# Planar cyclooctatetraene: response of the paratropic current to gap, radius and charge

I want the sign and size of the change in the induced π current of a model cyclooctatetraene ring when I alter, one at a time, its bond alternation, its radius or its electron count.

## The ipsocentric current density

I take independent electrons of charge $-e$ and mass $m$ in a local potential, with real orthonormal orbitals $\psi_k$ of energy $\varepsilon_k$. Doubly occupied orbitals $i$ are separated by a gap from empty orbitals $a$, and the density is $n=2\sum_i\psi_i^2$. I omit spin interactions and work to first order in a uniform field $\mathbf B=B\hat{\mathbf z}$, with $B>0$, normal to the ring.

With gauge origin $\mathbf d$, the vector potential is $\mathbf A=\tfrac12\mathbf B\times(\mathbf r-\mathbf d)$ and the perturbation is

$$H^{(1)}=\frac{eB}{2m}\left[l_z-(\mathbf d\times\mathbf p)_z\right]=-\mathrm i\,\frac{e\hbar B}{2m}D,\qquad D=\partial_\varphi-d_x\partial_y+d_y\partial_x .$$

Coordinates and the azimuth $\varphi$ refer to the ring centre. The matrix $D_{ki}=\langle k|D|i\rangle$ is real and antisymmetric, and the first-order orbitals are

$$\psi_i^{(1)}=\mathrm i\,\frac{e\hbar B}{2m}\sum_k\frac{D_{ki}}{\varepsilon_k-\varepsilon_i}\,\psi_k .$$

The sum omits the level of $\psi_i$ itself, since mixing within a filled level leaves the total current unchanged. Inserting the perturbed orbitals into $\mathbf j=-(2e/m)\sum_i\mathrm{Re}\,[\psi_i^*(\mathbf p+e\mathbf A)\psi_i]$ gives

$$\mathbf j=-\frac{e^2\hbar^2B}{m^2}\sum_{i,k}\frac{D_{ki}}{\varepsilon_k-\varepsilon_i}\,\mathbf w_{ik}-\frac{e^2n}{2m}\,\mathbf B\times(\mathbf r-\mathbf d),\qquad \mathbf w_{ik}=\psi_i\nabla\psi_k-\psi_k\nabla\psi_i .$$

Exchanging two occupied indices reverses $D_{ki}$, the denominator and $\mathbf w_{ik}$. Three sign changes make the occupied–occupied terms cancel in pairs.

Having taken the gradients at fixed $\mathbf d$, I now set $\mathbf d=\mathbf r$, which defines the ipsocentric (CTOCD-DZ or CSGT) choice. The explicit diamagnetic term vanishes, leaving a rotational and a translational part:

$$\mathbf j=\mathbf j_R+\mathbf j_T=-\frac{e^2\hbar^2B}{m^2}\sum_{i,a}\frac{(\partial_\varphi)_{ai}-\left[x(\partial_y)_{ai}-y(\partial_x)_{ai}\right]}{\varepsilon_a-\varepsilon_i}\,\mathbf w_{ia}.\tag{1}$$

The square bracket belongs to $\mathbf j_T$. The whole numerator is the matrix element of $[(\mathbf r'-\mathbf r)\times\nabla']_z$, where $\mathbf r'$ is the integration variable. A shift of the coordinate origin leaves $\mathbf r'-\mathbf r$ unchanged, so the total is origin independent in any fixed basis, complete or not.

## Signs of the two parts

I call a current paratropic if its moment $\mu=\tfrac12\int(\mathbf r\times\mathbf j)_z\,d^3r$ is positive, and diatropic if it is negative. Because $\int(\mathbf r\times\mathbf w_{ia})_z\,d^3r=-2(\partial_\varphi)_{ai}$,

$$\mu_R=\frac{e^2\hbar^2B}{m^2}\sum_{i,a}\frac{(\partial_\varphi)_{ai}^2}{\varepsilon_a-\varepsilon_i}.\tag{2}$$

Each allowed rotational transition is therefore paratropic, with a weight inverse to its energy.

For the translational part I assume a complete basis. The commutator of $H$ with $x$ gives $(\varepsilon_a-\varepsilon_i)x_{ai}=-(\hbar^2/m)(\partial_x)_{ai}$, and likewise for $y$, so the denominators drop out:

$$\mathbf j_T=-\frac{e^2B}{m}\sum_{i,a}(x\,y_{ai}-y\,x_{ai})\,\mathbf w_{ia}=-\frac{e^2n}{2m}\,\mathbf B\times\mathbf r .\tag{3}$$

For the last step I restore the mutually cancelling occupied pairs and use closure, $\sum_k x_{ki}\psi_k=x\psi_i$. The translational total is diatropic and is fixed by the density.

## The reference ring

I put $N=8$ electrons on a circle of radius $R$, the zero-width limit of an axially symmetric channel in which they share one transverse function. A fourfold potential represents four short and four long bonds:

$$H=-E_0\,\partial_\varphi^2-V\cos4\varphi,\qquad E_0=\frac{\hbar^2}{2mR^2}.$$

I assume $R$ = 0.18 nm and $V$ = 1.0 eV, so $E_0$ = 1.18 eV; all currents below belong to this model. I define the ring current as $I=\mu/\pi R^2$. Equation (3) gives $\mu_T=-Ne^2BR^2/4m$, and with (2),

$$\frac{I}{I_0}=4E_0\sum_{i,a}\frac{(\partial_\varphi)_{ai}^2}{\varepsilon_a-\varepsilon_i}-\frac N2,\qquad I_0=\frac{e^2B}{2\pi m}.\tag{4}$$

At $B$ = 1 T the unit $I_0$ is 4.48 nA, independent of $R$ and $V$.

As $V\to0$ the orbitals become $\cos\lambda\varphi$ and $\sin\lambda\varphi$, with energies $\lambda^2E_0$. Six electrons fill $\lambda=0$ and $1$. To first order the potential lowers $\cos2\varphi$ by $V/2$ and raises $\sin2\varphi$ by $V/2$, making them the highest occupied (HOMO) and lowest empty (LUMO) orbitals, with gap $V$. First order in $B$ requires their coupling $e\hbar B/m$ to be small against this gap; the ratio is 1.2 × 10⁻⁴.

The operator $\partial_\varphi$ preserves $\lambda$, and the $\lambda=1$ pair is full. In this limit one rotational transition survives, HOMO to LUMO, with $(\partial_\varphi)_{ai}^2=4$, so the paratropic current belongs to two electrons. Translations change $\lambda$ by one, and (3) gives $-\tfrac52I_0$ for HOMO to $\lambda=3$ and $-\tfrac32I_0$ for $\lambda=1$ to LUMO. My working estimate is

$$\frac{I}{I_0}\approx\frac{16E_0}{V}-4 .\tag{5}$$

## Predictions by reasoning

**A. Double the alternation $V$.** The gap doubles, so the rotational term halves. The translational term stays at $-4I_0$, so the net current should fall to less than half its reference value.

**B. Enlarge $R$ by a factor 1.1 at fixed $V$.** The HOMO–LUMO moment in (2) depends on the gap and not on $R$, but I divide it by a larger area. The rotational current is multiplied by 0.826 while the translational current is unchanged, so the net current should be multiplied by a smaller factor than that.

**C. Add two electrons at fixed $R$ and $V$.** The LUMO fills, and the HOMO–LUMO term becomes an occupied–occupied term that cancels. Five pairs contribute to (3), so the current should reverse to about $-5I_0$.

**D. Remove two electrons at fixed $R$ and $V$.** Both $\lambda=2$ orbitals are empty, and the transition loses its initial state. The current should reverse to about $-3I_0$.

**E. Raise $V$ to $4E_0$,** which is 4.70 eV. Estimate (5) gives zero, but the rotational transitions it omits are all paratropic by (2). To first order the potential mixes $\lambda=1$ with $\lambda=3$ at amplitude $V/16E_0$, opening a transition of energy $8E_0$ with $|(\partial_\varphi)_{ai}|=V/4E_0$. The two $\lambda=1$ orbitals then add $(V/4E_0)^2I_0$, so I expect a paratropic remainder of order $I_0$.

## Calculation

I diagonalise $H$ in the 29 angular functions with $\lambda\le14$ and evaluate (4) with all occupied-to-empty transitions. The reference gap is 0.9998 eV and the reference current is 66.8 nA. The HOMO–LUMO transition supplies 99.7% of the rotational part. In the table, $\delta I$ is the change from the reference at 1 T, and the estimates come from (5) or from predictions C and D.

| Case | Estimated $I/I_0$ | Calculated $I/I_0$ | Estimated $\delta I$ (nA) | Calculated $\delta I$ (nA) |
|---|---|---|---|---|
| Reference | 14.81 | 14.88 | 0 | 0 |
| A: $V$ doubled | 5.41 | 5.64 | -42.2 | -41.5 |
| B: $R$ enlarged | 11.55 | 11.65 | -14.6 | -14.5 |
| C: $N=10$ | −5 | -4.95 | -88.9 | -88.9 |
| D: $N=6$ | −3 | -2.95 | -79.9 | -80.0 |
| E: $V=4E_0$ | 0 | 0.94 | -66.4 | -62.5 |

To check (4), I replace $-\mathrm i\partial_\varphi$ in $H$ by $-\mathrm i\partial_\varphi+e\Phi/h$, with flux $\Phi=\pi R^2B$, and differentiate the total energy $E$. The linear part of $I=-dE/d\Phi$ reproduces all six calculated currents to within one part in a thousand.

For changes A to D, the largest relative difference between estimated and calculated $\delta I$ is 1.8%. Doubling $V$ multiplies the current by 0.379, and enlarging the ring multiplies it by 0.782, both below the bounds I predicted.

In case E the rotational contributions, in units of $I_0$, are 4.08 from the HOMO, 0.74 from the $\lambda=1$ pair and 0.11 from the lowest orbital, against a translational $-4$. The $\lambda=1$ pair thus supplies most of the remainder that (5) misses. The three changes of gap and radius weaken the current and leave it paratropic, whereas adding or removing two electrons eliminates the HOMO–LUMO rotation and makes it diatropic.

The ring current $I/I_0$ from (4) is plotted against the alternation $V$ at $R$ = 0.18 nm for six, eight and ten electrons, together with estimate (5). For $N=8$ the estimate follows the calculation closely at small $V$ but changes sign at $V=4E_0$, whereas the calculated current stays paratropic. The currents for $N=6$ and $N=10$ start near $-3I_0$ and $-5I_0$ and weaken as $V$ grows, but remain diatropic over the whole range shown.

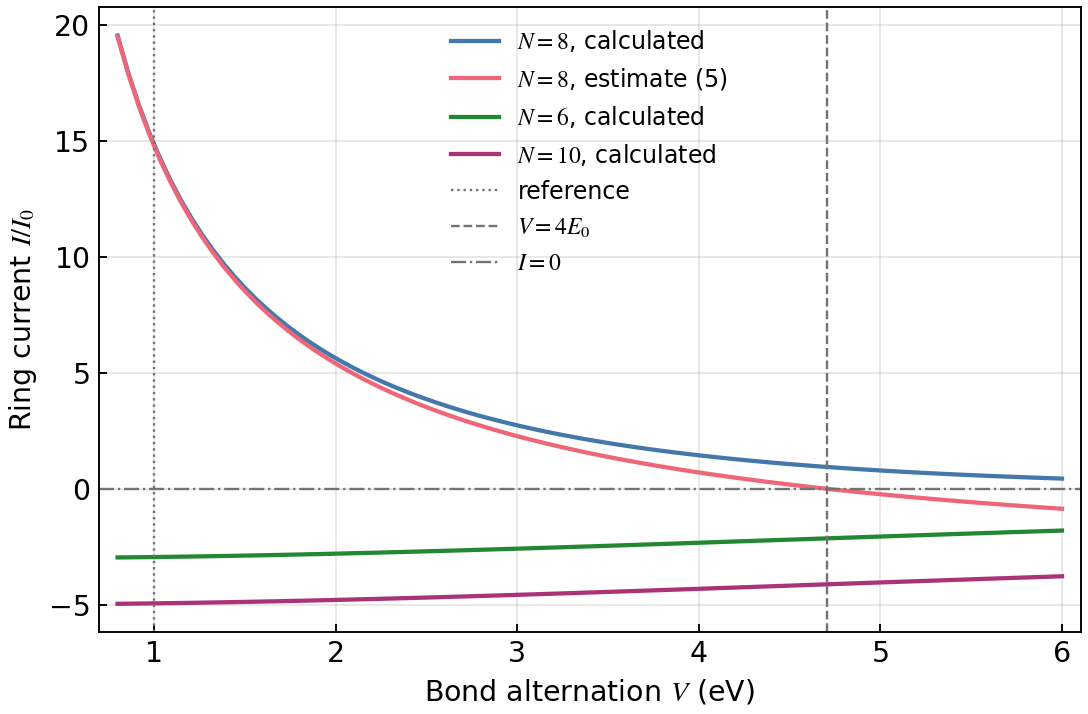

